Depletion charge with frozen-out acceptors

In a p-type body whose acceptors are frozen out, a positive surface potential raises the ionised fraction of the acceptors near the surface. With a = g_A exp[(E_A − E_F)/kT] evaluated in the neutral bulk, the magnitude of the depletion charge per area at surface potential ψₛ is

Q_dep = √{2εqN_A [ψₛ − (kT/q) ln((1 + a)/(1 + a e^(−qψₛ/kT)))]}.

The derivation keeps the free holes until the last step, so that their neglect can be bounded.

1. Premises and conventions

The body fills x ≥ 0, with the gate insulator at x < 0. It extends beyond the depletion layer into a neutral bulk. Its permittivity ε and acceptor density N_A are uniform, and it contains no donors. Free electrons and charge in interface states are left out of the body charge.

The elementary charge is q > 0, k is the Boltzmann constant and T the temperature. The electrostatic potential ψ(x) is zero in the neutral bulk and ψₛ > 0 at x = 0. All electron energies shift by −qψ(x). The symbols E_A, E_V and E_F denote the acceptor level, the valence band edge and the Fermi level in the neutral bulk, with E_A > E_V.

The body is in thermal equilibrium, so E_F is the same at every depth. The acceptors are independent centres with one level. A neutral acceptor has g_A states of equal energy and an ionised one has a single state. The holes obey Boltzmann statistics in a parabolic band with density-of-states mass m_v.

The reduced potential is u = qψ/kT, with the surface value uₛ = qψₛ/kT.

2. Ionised fraction at a given potential

An acceptor becomes negative by taking up one electron at energy E_A − qψ. Relative to the neutral centre, whose statistical weight is g_A, the ionised centre has the weight exp[−(E_A − qψ − E_F)/kT]. The probability of ionisation is the second weight divided by the sum of both. Dividing numerator and denominator by the second weight gives

N_A⁻(ψ) = N_A / {1 + g_A exp[(E_A − E_F − qψ)/kT]} = N_A / (1 + a e^(−u)).   (1)

In the bulk, u = 0 and the ionised fraction is 1/(1 + a). Freeze-out means a ≫ 1. A positive potential lowers the acceptor level relative to E_F and so raises the ionised fraction.

3. Neutral bulk and the value of a

The hole density follows from the same downward shift of the band:

p(ψ) = p₀ e^(−u),  p₀ = N_V exp[−(E_F − E_V)/kT],  N_V = 2(m_v kT/2πħ²)^(3/2).   (2)

Neutrality at u = 0 requires p₀ = N_A/(1 + a). The definition of a and equation (2) also give

a = g_A exp[(E_A − E_V)/kT] exp[−(E_F − E_V)/kT] = (g_A p₀/N_V) exp[(E_A − E_V)/kT].

Inserting p₀ = N_A/(1 + a) and multiplying by 1 + a yields

a² + a = r,  r = (g_A N_A/N_V) exp[(E_A − E_V)/kT].   (3)

Since a is positive, the root is a = [√(1 + 4r) − 1]/2. The parameter a is thus fixed by doping, temperature and the acceptor level.

4. First integral of the Poisson equation

The charge density is ρ = q(p − N_A⁻), and the Poisson equation ψ″ = −ρ/ε becomes

ψ″ = (q/ε)[N_A⁻(ψ) − p(ψ)].   (4)

The right side is zero at ψ = 0. For ψ > 0 it is positive, because N_A⁻ rises with ψ while p falls.

Multiply equation (4) by ψ′. The left side becomes the derivative of (ψ′)²/2, and on the right ψ′dx = dψ. Integration from the deep bulk, where ψ = 0 and ψ′ = 0, to the surface gives

½[ψ′(0)]² = (q/ε) ∫₀^ψₛ [N_A⁻(ψ) − p(ψ)] dψ.   (5)

The same integral with upper limit ψ > 0 is positive, so ψ′ does not vanish at any depth where ψ > 0. The potential therefore falls steadily from the surface into the bulk, and ψ′(0) < 0.

The total body charge per area follows by integrating ρ = −εψ″ over depth:

∫₀^∞ ρ dx = −ε[ψ′(∞) − ψ′(0)] = εψ′(0) < 0.

Its magnitude is Q = −εψ′(0). Squaring this and using equation (5),

Q² = 2εq ∫₀^ψₛ [N_A⁻(ψ) − p(ψ)] dψ.   (6)

5. The two integrals

For the acceptor part, put dψ = (kT/q)du and multiply numerator and denominator of equation (1) by e^u:

∫₀^ψₛ N_A⁻ dψ = N_A (kT/q) ∫₀^uₛ e^u/(e^u + a) du = N_A (kT/q) ln[(e^uₛ + a)/(1 + a)].

The numerator of the integrand is the derivative of its denominator, which gives the logarithm. Taking the factor e^uₛ out of the logarithm separates the term uₛ:

∫₀^ψₛ N_A⁻ dψ = N_A(ψₛ − δ),  δ = (kT/q) ln[(1 + a)/(1 + a e^(−uₛ))].   (7)

For the hole part, p₀ = N_A/(1 + a) gives

∫₀^ψₛ p dψ = N_A (kT/q)(1 − e^(−uₛ))/(1 + a).   (8)

With both parts, equation (6) reads

Q² = 2εqN_A [ψₛ − δ − (kT/q)(1 − e^(−uₛ))/(1 + a)].   (9)

6. Neglect of the free holes

Let η be the ratio of the hole term in equation (9) to ψₛ − δ:

η = (kT/q)(1 − e^(−uₛ)) / [(1 + a)(ψₛ − δ)].   (10)

Then Q = Q_dep √(1 − η), where

Q_dep = √[2εqN_A(ψₛ − δ)].   (11)

This is the stated result. Since Q² is positive, 0 < η < 1. In this range √(1 − η) > 1 − η, so the relative change of the charge caused by the holes is smaller than η. The condition for dropping them is η ≪ 1. Large a alone does not ensure this: as ψₛ → 0, equation (7) gives ψₛ − δ → ψₛ/(1 + a), and hence η → 1.

7. What freeze-out does to the charge

As a reference, let every acceptor be ionised in a layer of thickness W, with neutral material and zero field beyond it. The potential ψ = ψₛ(1 − x/W)² satisfies ψ″ = qN_A/ε if W = √(2εψₛ/qN_A). The reference charge is

Q₀ = qN_A W = √(2εqN_Aψₛ).   (12)

Comparison with equation (11) gives

Q_dep/Q₀ = √(1 − δ/ψₛ).   (13)

Freeze-out thus enters as a reduction δ of the effective surface potential. To find its size, define the potential at which half of the acceptors are ionised. Equation (1) places it at a e^(−u) = 1, so

ψ_i = (kT/q) ln a = (E_A − E_F)/q + (kT/q) ln g_A.   (14)

Writing 1 + a = a(1 + 1/a) in equation (7) yields

δ = ψ_i + (kT/q)[ln(1 + 1/a) − ln(1 + a e^(−uₛ))].   (15)

Both logarithms in the bracket are positive, and ln(1 + z) < z for z > 0. Hence δ differs from ψ_i by less than kT/q times the larger of 1/a and a e^(−uₛ). If a ≫ 1 and ψₛ exceeds ψ_i by many times kT/q, then δ ≈ ψ_i. The reduction is (E_A − E_F)/q plus the degeneracy term (kT/q) ln g_A.

The bulk condition fixes its low-temperature value. Equation (3) can be written a²(1 + 1/a) = r. Taking the logarithm and multiplying by kT/2q,

ψ_i = (E_A − E_V)/2q + (kT/2q)[ln(g_A N_A/N_V) − ln(1 + 1/a)].   (16)

As T → 0 at fixed N_A, r and a grow without bound. Because N_V varies as T^(3/2), the product T ln N_V tends to zero. The second term of equation (16) vanishes, and ψ_i → (E_A − E_V)/2q. The bulk ionised fraction tends to zero in this limit, while the potential lost to freeze-out stays finite.

8. Numerical illustration

Take a uniform model of the boron-doped body of a 40 nm node transistor at 20 K, with N_A = 10¹⁸ cm⁻³ and ψₛ = 1.0 V. The assumed parameters are a relative permittivity of 12, an acceptor level E_A − E_V = 45 meV, a degeneracy g_A = 4 and a density-of-states mass of 0.6 electron masses. The results belong to this model.

The thermal voltage is kT/q = 1.72 mV. Equation (2) gives N_V = 2.01 × 10¹⁷ cm⁻³, and equation (3) gives a = 2.09 × 10⁶. The bulk hole density, equal to the density of ionised acceptors there, is p₀ = 4.79 × 10¹¹ cm⁻³. The Fermi level lies E_A − E_F = 22.7 meV below the acceptor level.

The reduction of the effective surface potential then has these parts:

(E_A − E_F)/q = 22.7 mV
(kT/q) ln g_A = 2.39 mV
δ from equation (7) = 25.1 mV

Equation (11) gives

Q_dep = 0.00576 C/m², or 3.60 × 10¹² elementary charges per cm².

This equals the charge of a fully ionised layer 36.0 nm thick. The reference charge of equation (12) is Q₀ = 0.00583 C/m², so freeze-out lowers the depletion charge by 1.26 percent. The hole ratio of equation (10) is η = 8.5 × 10⁻¹⁰, which bounds the relative change of Q_dep due to the free holes. In the neutral bulk a fraction 4.79 × 10⁻⁷ of the acceptors is ionised, yet the depletion charge stays within a few percent of its fully ionised value.

The comparison of Q_dep from equation (11) with Q₀ from equation (12) is plotted against the surface potential ψₛ, with T = 20 K, N_A = 10¹⁸ cm⁻³ and the other model parameters held at the values above. Q_dep stays far below Q₀ until ψₛ comes close to ψ_i = 25.1 mV, where half of the acceptors at the surface are ionised. Beyond ψ_i it rises steeply, and its gap to Q₀ narrows.

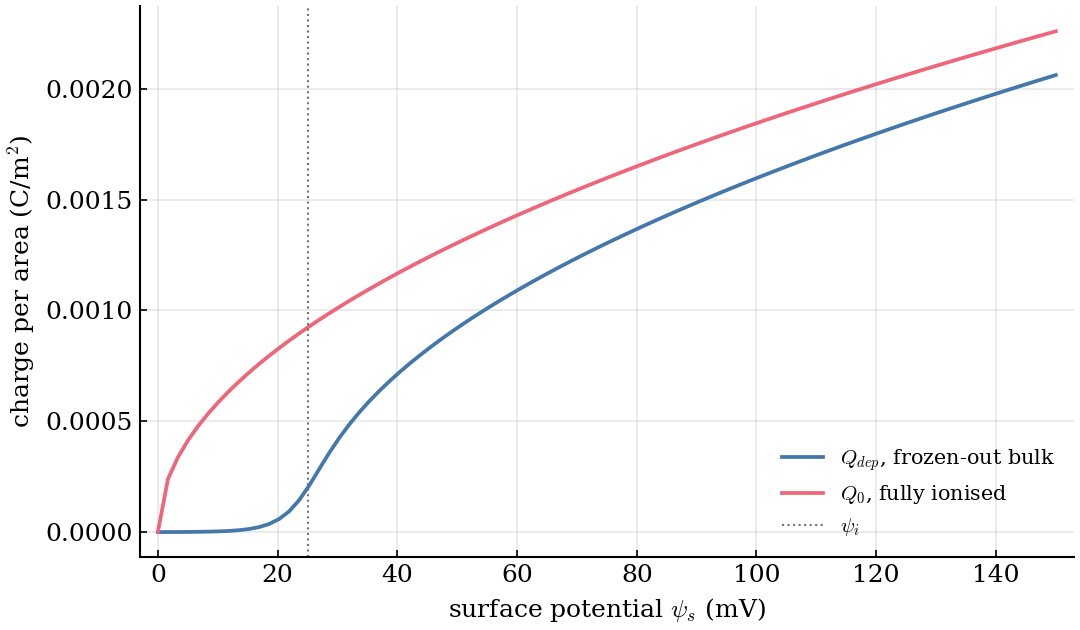

